In a state-averaged CASSCF calculation, several electronic states share one set of orbitals, chosen to minimize a weighted sum of their energies. The example here is a four-site Hubbard ring with three electrons, at a point where two states of different symmetry are exactly degenerate. The orbitals can change only through one rotation angle $\theta$, and the energies are expanded to second order in it. The lower root has weight $w_0$, the upper root $w_1=1-w_0$, and energies are in units of the hopping energy $t$. Any gap between the optimized roots is therefore an artefact.

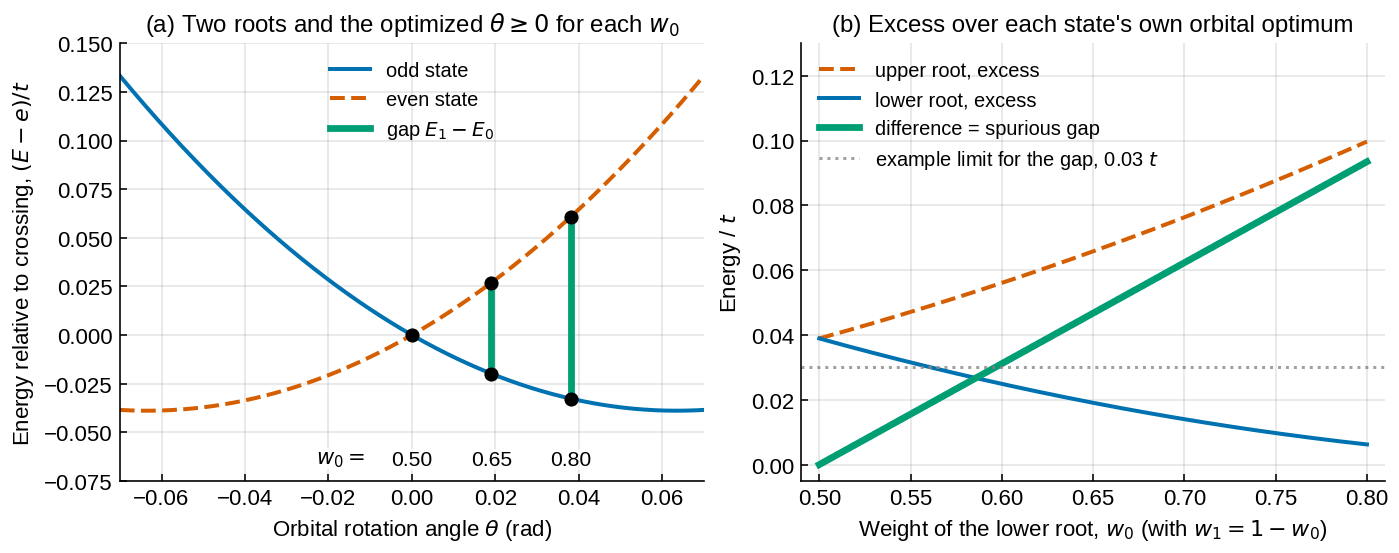

**Question.** You want the lower root as close as possible to the energy it would have with its own best orbitals. You can tolerate an artificial gap of at most $0.03\,t$. Which setting of $w_0$ do you choose?

- **A.** 0.50
- **B.** 0.56
- **C.** 0.59
- **D.** 0.65

**Answer: C.**

In panel (b), the blue curve falls all the way to the right, so the first wish asks for the largest $w_0$ available. The teal line sets the stop: it meets the dotted limit just to the right of 0.59, and no other option comes as close without passing it.

The price of this choice can be read from the same panel. Between $w_0=0.50$ and 0.59, the lower root's excess drops from about $0.039\,t$ to $0.026\,t$, a gain of $0.013\,t$. Over the same interval the dashed curve rises by about $0.015\,t$. The gap is the sum of the two changes, $0.028\,t$. So the lower root keeps less than half of the gap you pay for. Panel (a) shows why: to the right of the crossing, the blue curve flattens towards its minimum while the dashed one steepens. Pushing $w_0$ higher makes the exchange rate worse.

**Why not the others?**

- **A** keeps the degeneracy intact, with both roots at the crossing in panel (a). But it leaves the lower root with its largest excess in the plotted range. It is the right setting when the gap itself must be correct.
- **B** is where the *blue* curve meets the dotted line. That line limits the gap, and the teal line is still well below it here, so part of the tolerance goes unused.
- **D** brings the lower root closer to its optimum than C does, but breaks the limit. Its gap is the left-hand teal bar in panel (a), which runs from about $-0.020\,t$ to $0.027\,t$, a length of $0.047\,t$.

Whenever the lower root has the larger weight, as in B, C and D, a mirror-image minimum at $-\theta$ has the same two energies with the states swapped. The starting orbitals then decide which state becomes the favoured lower root.